# The Schwinger–Dyson equations of QED at second iteration: limits and scaling

**1. Beside the Lagrangian.** Take $\hbar=c=1$, the metric $(+,-,-,-)$, $d=4-2\epsilon$ dimensions and $\operatorname{tr}1=4$. There are $N$ fermion species of equal charge and mass, $N=1$ being the electron alone:

$$\mathcal L=\bar\psi(i\not\partial-m_0-e_0\not A)\psi-\tfrac14(\partial_\mu A_\nu-\partial_\nu A_\mu)^2-\frac{(\partial\cdot A)^2}{2\xi_0}.$$

The time-ordered two-point functions are $iS$ and $iD_{\mu\nu}$, with $S_0^{-1}=\not p-m_0$ and $(D_0^{-1})^{\mu\nu}=-q^2g^{\mu\nu}+(1-1/\xi_0)q^\mu q^\nu$. The proper vertex with incoming momentum $p$ and outgoing momentum $p'$ is $-ie_0\Gamma^\nu(p',p)$. Write $\int_k=\int d^dk/(2\pi)^d$. Dimensional regularisation allows shifts of loop momenta and sets scaleless integrals to zero. The results below are terms of the power series in $e_0^2$ at spacelike momentum, $Q^2=-p^2>0$ (or $-q^2$ for the photon).

**2. Beside the vanishing integral.** Add the sources $J\cdot A+\bar\eta\psi+\bar\psi\eta$ to $\mathcal L$. The measure is invariant under shifts of the fields, so the functional integral of $\delta/\delta\bar\psi(x)$ or $\delta/\delta A_\mu(x)$ acting on $\exp(i\int\mathcal L)$ vanishes. One derivative with respect to a source, taken at zero sources, gives

$$(i\not\partial-m_0)\langle T\psi(x)\bar\psi(y)\rangle-e_0\gamma^\mu\langle TA_\mu(x)\psi(x)\bar\psi(y)\rangle=i\delta(x-y),$$

$$(D_0^{-1})^{\mu\rho}\langle TA_\rho(x)A_\nu(y)\rangle-e_0\langle T\bar\psi(x)\gamma^\mu\psi(x)A_\nu(y)\rangle=i\delta^\mu_\nu\delta(x-y).$$

Charge conjugation gives $\langle A\rangle=0$. The three-point function is therefore connected, and in momentum space it is $iD_{\mu\nu}\,iS(-ie_0\Gamma^\nu)\,iS=-e_0D_{\mu\nu}S\Gamma^\nu S$. In the second equation, reordering the fermion fields supplies a minus sign and a trace. Dividing by $iS$ and $iD$ respectively leaves

$$S^{-1}=\not p-m_0-\Sigma,\qquad \Sigma=ie_0^2\int_k\gamma^\mu S(p-k)\Gamma^\nu(p-k,p)D_{\mu\nu}(k),\tag{1}$$

$$D^{-1}=D_0^{-1}+\Pi,\qquad \Pi^{\mu\nu}=iNe_0^2\int_k\operatorname{tr}[\gamma^\mu S(k)\Gamma^\nu(k,k+q)S(k+q)].\tag{2}$$

The bare $\gamma^\mu$ comes from the field equation and the full $\Gamma^\nu$ from the three-point function.

The Ward–Takahashi identity $q_\nu\Gamma^\nu(k,k+q)=S^{-1}(k+q)-S^{-1}(k)$ turns $q_\nu\Pi^{\mu\nu}$ into the difference of two integrals related by a shift. Hence $\Pi^{\mu\nu}=(q^2g^{\mu\nu}-q^\mu q^\nu)\Pi(Q^2)$. The transverse part of $D_0$ is divided by $1-\Pi(Q^2)$, and the longitudinal part is unchanged.

**3. Beside "iterate once more".** The first iteration puts $S_0$, $\gamma^\nu$ and $D_0$ on the right of (1) and (2), giving $\Sigma_1$ and $\Pi_1$. The second needs the one-loop vertex as an additional input:

$$\Lambda_1^\nu(p-k,p)=ie_0^2\int_l\gamma^\rho S_0(p-k-l)\gamma^\nu S_0(p-l)\gamma^\sigma D_{0\rho\sigma}(l).$$

Correcting each of the three full factors in (1) in turn, with $r=p-k$, gives the rainbow graph R, the crossed graph C and the polarisation graph P:

$$\Sigma_R=ie_0^2\int_k\gamma^\mu S_0(r)\Sigma_1(r)S_0(r)\gamma^\nu D_{0\mu\nu}(k),$$

$$\Sigma_C=ie_0^2\int_k\gamma^\mu S_0(r)\Lambda_1^\nu(r,p)D_{0\mu\nu}(k),$$

$$\Sigma_P=-ie_0^2\int_k\gamma^\mu S_0(r)\gamma^\nu[D_0\Pi_1D_0]_{\mu\nu}(k).$$

Four vertices on an open line can be paired by photons in three ways. The pairing (14)(23) is R, and (13)(24) is C. The pairing (12)(34) is reducible and arises when $S^{-1}$ is inverted. Graph C can be read as a correction to either end vertex, so dressing both vertices in (1) would count it twice.

**4. Beside the dimensions.** The fields $\psi$ and $A$ have mass dimensions $(d-1)/2$ and $(d-2)/2$, so $e_0^2$ has dimension $2\epsilon$. Write $S^{-1}=F\not p-B$. The $n$-loop terms of $F$, $B/m_0$ and $\Pi$ are then $\lambda^n$ times functions of $m_0/Q$, $\xi_0$, $N$ and $\epsilon$, where

$$\lambda=\frac{e_0^2\,Q^{-2\epsilon}}{(4\pi)^{d/2}}.$$

For fixed $\epsilon>0$ this is $(Q_*/Q)^{2\epsilon}$, where $Q_*$ is the momentum at which $\lambda=1$. As $\epsilon\to0$ the power turns into logarithms by multiplying poles in $\epsilon$.

In these graphs a term with an even number of $\gamma$ matrices takes an odd number of mass factors from the open line, so $B$ contains a factor $m_0$. Extracting $m_0$ or $\not p$ lowers the superficial degree of divergence of $\Sigma$ in four dimensions from one to zero. Graphs R and C are independent of $N$. Graph P is linear in $N$, and it is independent of $\xi_0$ because $\Pi_1$ is transverse.

**5. Beside the inserted one-loop blocks: the parameter $Q/m$.** Combine the denominators with a Feynman parameter $x$ and put $v=x(1-x)$. At this order $m_0$ may be replaced by the mass $m$. In Feynman gauge, $\xi_0=1$, and with $\Gamma(\cdot)$ denoting Euler's function,

$$\Sigma_1=\frac{e_0^2\,\Gamma(\epsilon)}{(4\pi)^{d/2}}\int_0^1dx\,\frac{d\cdot m-(d-2)(1-x)\not p}{(xm^2+vQ^2)^\epsilon},$$

$$\Pi_1=-\frac{8Ne_0^2\,\Gamma(\epsilon)}{(4\pi)^{d/2}}\int_0^1\frac{v\,dx}{(m^2+vQ^2)^\epsilon}.\tag{3}$$

A derivative with respect to $\ln Q^2$ removes the poles. Let $a=e^2/16\pi^2=\alpha/4\pi$, with $e$ the renormalised charge, and let $y=Q^2/m^2$. At $\epsilon=0$ the logarithmic slopes of $F$, $B/m$ and $\Pi$ are $-a\sigma_F$, $-4a\sigma_B$ and $\tfrac43Na\sigma_\Pi$, where

$$\sigma_F=\int_0^1\frac{2x^2y\,dx}{1+xy}=1-\frac2y+\frac{2\ln(1+y)}{y^2},$$

$$\sigma_B=\int_0^1\frac{xy\,dx}{1+xy}=1-\frac{\ln(1+y)}y,\qquad \sigma_\Pi=\int_0^1\frac{6v^2y\,dx}{1+vy}.$$

Each rises monotonically from 0 to 1, so its crossover can be defined by $\sigma=\tfrac12$. For small $y$, expand the denominators and use $\int v^2dx=\tfrac1{30}$ and $\int v^3dx=\tfrac1{140}$. For large $y$, use the closed forms and $1-\sigma_\Pi=6\int v\,dx/(1+vy)$.

| Slope | $y\ll1$ | $y\gg1$ | $Q/m$ at crossover |
|---|---|---|---|
| $\sigma_F$ | $\tfrac23y-\tfrac12y^2$ | $1-2/y$ | 1.27 |
| $\sigma_B$ | $\tfrac12y-\tfrac13y^2$ | $1-(\ln y)/y$ | 1.59 |
| $\sigma_\Pi$ | $\tfrac15y-\tfrac3{70}y^2$ | $1-6/y$ | 2.29 |

The denominators first vanish at $y=-1$ for the electron and at $y=-4$ for the photon. These are the thresholds $p^2=m^2$ and $q^2=4m^2$, and they fix the radii of convergence of the small-$y$ series.

With $\int v\,dx=\tfrac16$ and $\int v\ln v\,dx=-\tfrac5{18}$, the large-$y$ form of the subtracted polarisation is

$$\Pi(Q^2)-\Pi(0)=8Na\int_0^1v\ln(1+vy)\,dx\simeq\tfrac43Na\left(\ln y-\tfrac53+\frac6y\right).\tag{4}$$

**6. Beside the end point $m_0/Q=0$: graphs R and P.** Set $m_0=0$, rotate to Euclidean momenta and measure them in units of $Q$. Feynman parameters give

$$G(b)=\int\frac{d^dk}{\pi^{d/2}}\frac1{r^2(k^2)^b}=\frac{\Gamma(1-\epsilon)\Gamma(2-\epsilon-b)\Gamma(b-1+\epsilon)}{\Gamma(b)\Gamma(3-2\epsilon-b)},$$

$$\frac{G(b+1)}{G(b)}=\frac{(b-1+\epsilon)(2-2\epsilon-b)}{b(1-\epsilon-b)}.$$

By dimensional analysis, an inserted loop raises the power of the line that carries it by $\epsilon$. Define accordingly

$$G_1=G(1),\qquad X=G_1G(1+\epsilon),\qquad Y=G_1G(\epsilon)=-\frac{\epsilon X}{2-3\epsilon}.$$

Projecting (1) with a bare vertex on $\not p$ gives a contribution $\lambda\int d^dk\,\pi^{-d/2}K/(r^2k^2)$ to $F$. For the photon tensor $g_{\mu\nu}$ and for its transverse part, the kernels are

$$K_g=2(1-\epsilon)\,p\cdot r,\qquad K_T=(1-2\epsilon)\,p\cdot r+\frac{2(k\cdot r)(k\cdot p)}{k^2}.$$

Express the scalar products through $k^2$ and $r^2$ and drop scaleless terms. With an extra weight $(k^2)^{-b}$ the transverse integral is

$$H(b)=\tfrac12\left[G(2+b)+(1-2\epsilon)G(1+b)-2(1-\epsilon)G(b)\right].$$

Since $G(0)=0$, the recurrence gives $H(0)=0$. The one-loop term is therefore proportional to $\xi_0$:

$$F=1+\xi_0\lambda F_1+\lambda^2(F_R+F_C+F_P)+\dots,\qquad F_1=(1-\epsilon)G_1.$$

Take the two-loop coefficients in Feynman gauge. In R the inner loop multiplies the electron line by $-\lambda F_1(r^2)^{-\epsilon}$. With $2p\cdot r=1+r^2-k^2$ in $K_g$,

$$F_R=-(1-\epsilon)^2(X+Y).\tag{5}$$

In P the transverse photon line is multiplied by the massless value of (3), which is $-4N\lambda G_1(k^2)^{-\epsilon}(1-\epsilon)/(3-2\epsilon)$. The recurrence gives

$$H(\epsilon)=\frac{\epsilon(1-\epsilon)(3-2\epsilon)}{(1+\epsilon)(2-3\epsilon)}G(1+\epsilon),\qquad F_P=\frac{4N(1-\epsilon)^2}{1+\epsilon}\,Y.\tag{6}$$

**7. Beside the crossed graph.** Let $s=p-k-l$ and $t=p-l$. The contractions $\gamma^\mu\not r\gamma^\rho\not s\gamma_\mu=-2\not s\gamma^\rho\not r+2\epsilon\not r\gamma^\rho\not s$ and $\gamma^\rho\not r\not t\gamma_\rho=4r\cdot t-2\epsilon\not r\not t$ reduce the numerator $T=\tfrac14\operatorname{tr}[\not p\gamma^\mu\not r\gamma^\rho\not s\gamma_\mu\not t\gamma_\rho]$ to

$$T=-4(1-\epsilon)\left\{(2+\epsilon)(r\cdot t)(p\cdot s)-\epsilon\left[(p\cdot r)(s\cdot t)+(p\cdot t)(r\cdot s)\right]\right\}.$$

Name the Euclidean denominators $(z_1,\dots,z_5)=(k^2,l^2,r^2,t^2,s^2)$ and put $\mathcal J[f]=\pi^{-d}\int d^dk\,d^dl\,f/(z_1z_2z_3z_4z_5)$. The couplings give $i^2$, the two rotations $i^2$, the denominators $(-1)^5$, and the projection $1/p^2$ gives $-1$. Their product is $+1$, and $S^{-1}$ contains $-\Sigma$, so $F_C=-\mathcal J[T]$. The scalar products are

$$2p\cdot r=1+z_3-z_1,\qquad 2s\cdot t=z_4+z_5-z_1,$$

$$2p\cdot t=1+z_4-z_2,\qquad 2r\cdot s=z_3+z_5-z_2,$$

$$2r\cdot t=1+z_5-z_1-z_2,\qquad 2p\cdot s=z_3+z_4-z_1-z_2.$$

Every term of $T$ thus cancels a denominator, and what remains is a succession of one-loop integrals. The lines 1 to 4 are equivalent under the symmetries of the denominator. For $i\le4$,

$$\mathcal J[z_i]=X,\quad \mathcal J[z_5]=G_1^2,\quad \mathcal J[z_1z_2]=\mathcal J[z_3z_4]=Y,\quad \mathcal J[z_i^2]=\tfrac12(X-Y).$$

For the last value take $i=1$. In the loop formed by $r$ and $s=r-l$, the vector $r$ averages to $l/2$, so the numerator $k^2=(p-r)^2$ becomes $\tfrac12(1-l^2+t^2)$. The other products of two different $z_i$ give scaleless integrals.

It follows that $4\mathcal J[(r\cdot t)(p\cdot s)]=X+Y$, and that each of the other two products in $T$ gives $G_1^2+\tfrac12(X+Y)$ in the same normalisation. Hence

$$F_C=2(1-\epsilon)\left(X+Y-\epsilon G_1^2\right).\tag{7}$$

**8. Beside the limit $\epsilon\to0$.** Use modified minimal subtraction at a scale $\mu$, and put $L=\ln(Q^2/\mu^2)$. With the photon renormalisation constant $Z_3=1+O(a)$ and Euler's constant $\gamma_E$,

$$\bar\lambda=Z_3\lambda=a\,e^{(\gamma_E-L)\epsilon}.$$

The longitudinal propagator is uncorrected, so $\xi_0=Z_3\xi$ and $\xi_0\lambda=\xi\bar\lambda$. At $\xi=1$ the series for $F$ therefore holds through order $a^2$ with $\bar\lambda$ in place of both $\xi_0\lambda$ and $\lambda$.

Absorb one factor $e^{\gamma_E\epsilon}$ per loop into the coefficients. Then $G_1=\epsilon^{-1}(1+2\epsilon+\dots)$ and $X=\tfrac12\epsilon^{-2}(1+5\epsilon+\dots)$, so that $F_1=1/\epsilon+1+O(\epsilon)$. Up to finite terms, (5)–(7) become

$$F_R=-\frac1{2\epsilon^2}-\frac5{4\epsilon},\qquad F_C=\frac1{\epsilon^2}+\frac3{2\epsilon},\qquad F_P=-\frac N\epsilon.$$

The two-loop coefficient of $\ln F$ is $F_R+F_C+F_P-\tfrac12F_1^2$. Its double poles cancel and leave $-(\tfrac34+N)/\epsilon$. A derivative with respect to $L$ multiplies the $n$-loop term by $-n\epsilon$, so the slope is finite:

$$\kappa=-\frac{d\ln F}{d\ln Q^2}=a-\left(\tfrac32+2N\right)a^2+O(a^3).\tag{8}$$

Counting C twice would add a term $2a^2/\epsilon$ to $\kappa$. The bare vertex in (1) is thus needed for a finite slope.

**9. Beside the separate graphs: small and large $L$.** Multiplying $F$ by $Z_2=1-a/\epsilon+O(a^2)$ produces the cross term $-(a/\epsilon)\bar\lambda F_1$. It divides among the graphs according to their subdivergences:

- R contains the factor $-\bar\lambda F_1$ and receives $+(a/\epsilon)\bar\lambda F_1$.
- C contains two vertex subgraphs, each with the pole $a/\epsilon$ by the Ward–Takahashi identity, and receives $-2(a/\epsilon)\bar\lambda F_1$.
- The subtraction in P multiplies $H(0)=0$.

Expand $e^{-2\epsilon L}$ and $e^{-\epsilon L}$. The terms $L/\epsilon$ cancel graph by graph. Between $\mu$ and $Q$, the renormalised $F$ changes by $-aL+a^2(\Delta_R+\Delta_C+\Delta_P)$, where in this gauge and scheme

$$\Delta_R=-\tfrac12L^2+\tfrac32L,\qquad \Delta_C=L^2-L,\qquad \Delta_P=2NL.\tag{9}$$

For $|L|\ll1$ the three graphs stand in the ratio $3:-2:4N$. For large $L$, R and C approach the ratio $-1:2$, with relative corrections $-3/L$ and $-1/L$, while $\Delta_P/\Delta_C$ falls as $2N/L$.

At positive $L$, C changes sign at $L=1$ and R at $L=3$. Graph C overtakes P at $L=1+2N$, and $-\Delta_R$ overtakes $\Delta_P$ at $L=3+4N$. In the sum $\tfrac12L^2+(\tfrac12+2N)L$, the double logarithm overtakes the single one at $L=1+4N$.

**10. Beside graph P with a mass in the loop.** Take a model in which the open line is massless and the $N$ loop fermions have mass $M$, and now let $y=Q^2/M^2$. The constant $\Pi(0)$ multiplies $H(0)=0$. The remaining ultraviolet divergence is independent of $Q$, so the slope can be computed at $d=4$.

With $u=k^2$ in units of $Q^2$, the four-dimensional angular averages are $\langle1/r^2\rangle=1/\max(1,u)$ and $\langle r^2\rangle=1+u$. They give

$$w(u)=\left\langle\frac{K_T}{r^2}\right\rangle=\begin{cases}\tfrac32-u,&u<1,\\ 1/(2u^2),&u>1,\end{cases}\qquad\int_0^\infty w\,du=\tfrac32.$$

Up to a constant, the graph adds $a\int w(u)[\Pi(uQ^2)-\Pi(0)]\,du$ to $F$. Its contribution to $dF/d\ln Q^2$ is $2Na^2\sigma_P$, with $\sigma_P=\tfrac23\int w(u)\sigma_\Pi(uy)\,du$. Doing the $u$ integral first gives

$$\sigma_P=6\int_0^1v\,h(vy)\,dx,$$

$$h(z)=\frac23\left[1+\frac1z-\left(\frac3{2z}+\frac1{z^2}\right)\ln(1+z)+\frac z2\ln\left(1+\frac1z\right)\right].$$

For small $z$, $h\simeq\tfrac13z(\tfrac56-\ln z)$, and for large $z$, $h\simeq1-(\ln z-\tfrac12)/z$. With $\int v^2\ln v\,dx=-\tfrac1{15}(\tfrac13+\tfrac14+\tfrac15)$ and $\int\ln v\,dx=-2$,

$$\sigma_P\simeq\frac y{15}\left(\ln\frac1y+\frac{12}5\right)\quad(y\ll1),\qquad \sigma_P\simeq1-\frac6y\left(\ln y-\frac52\right)\quad(y\gg1).$$

The limit $\sigma_P\to1$ reproduces the term $2Na^2$ of (8) by a four-dimensional calculation. A heavy loop decouples as $y\ln(1/y)$; the logarithm comes from the tail of $w$, that is, from photon momenta between $Q$ and $M$.

The crossover $\sigma_P=\tfrac12$ lies at $Q/M=$ 2.93, above the value 2.29 for the inserted block. At $Q=M$ the graph has the fraction 0.167 of its massless slope, and at $Q=10M$ the fraction 0.859.

As $Q/M$ increases, $\sigma_P$ rises from 0 to its massless value 1; it is plotted together with the one-loop slopes $\sigma_F$ and $\sigma_B$ (in Feynman gauge) and $\sigma_\Pi$, each taken at the same value of $Q/m$. The curves pass $\tfrac12$ in the order $\sigma_F$, $\sigma_B$, $\sigma_\Pi$, $\sigma_P$. Because $\sigma_P$ averages $\sigma_\Pi$ over photon momenta, its crossover is broader: it lies above $\sigma_\Pi$ at small $Q$ and approaches 1 more slowly at large $Q$.

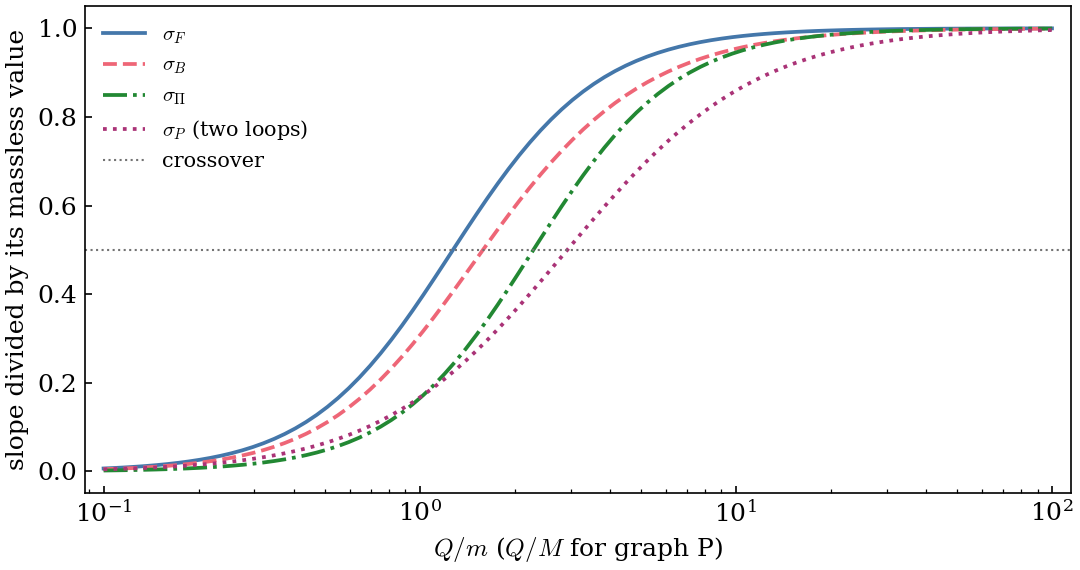

**11. Beside the size of the terms.** Take the massless theory with $N=1$ and $\xi=1$, and set the coupling at $\mu$ equal to the fine-structure constant, so that $a=$ 5.81 × 10⁻⁴. Equation (9) gives the following values. The last column is the two-loop change of $F$ divided by the size $aL$ of the one-loop change.

| $Q/\mu$ | $L$ | $\Delta_R$ | $\Delta_C$ | $\Delta_P$ | Two-loop / one-loop |
|---|---|---|---|---|---|
| 2 | 1.39 | 1.12 | 0.536 | 2.77 | 0.00185 |
| 10 | 4.61 | −3.70 | 16.6 | 9.21 | 0.00279 |
| 1000 | 13.8 | −74.7 | 177 | 27.6 | 0.00546 |

Graph C overtakes P at $Q/\mu=$ 4.48. The double logarithm of the sum overtakes the single one at 12.2, and $-\Delta_R$ overtakes $\Delta_P$ at 33.1. The slope (8) is $\kappa=$ 5.795 × 10⁻⁴. Its two-loop term lowers the one-loop value by 0.203 %, and P supplies $\tfrac47$ of that term.

The remaining crossovers, at the same value of $a$, are these.

- **Number of species.** In the two-loop term of (8), P outweighs the $N$-independent part for $N>\tfrac34$. The whole two-loop term equals the one-loop term in size at $N=1/(2a)-\tfrac34$, which is 860.
- **Gauge parameter.** In a general gauge the one-loop slope is $\xi a$, while P contributes $-2Na^2$ for any $\xi$. Graph P is the larger of the two for $|\xi|<2Na$, which is 0.00116 for $N=1$.
- **Large logarithm in the electron line.** The term $\tfrac12a^2L^2$ equals the one-loop term in size at $L=2/a$, which is 3444. Ordering these terms by loop number requires $a|L|\ll1$ as well as $Na\ll1$.
- **Large logarithm in the photon line.** For massive fermions, with $a$ defined at $Q=0$, the transverse propagator has the denominator $1-[\Pi(Q^2)-\Pi(0)]$. By (4), its one-loop correction reaches unity at $\ln(Q^2/m^2)\simeq3/(4Na)+\tfrac53$, which is 1293 for $N=1$. The geometric series whose first correction generates graph P converges for photon momenta below this point.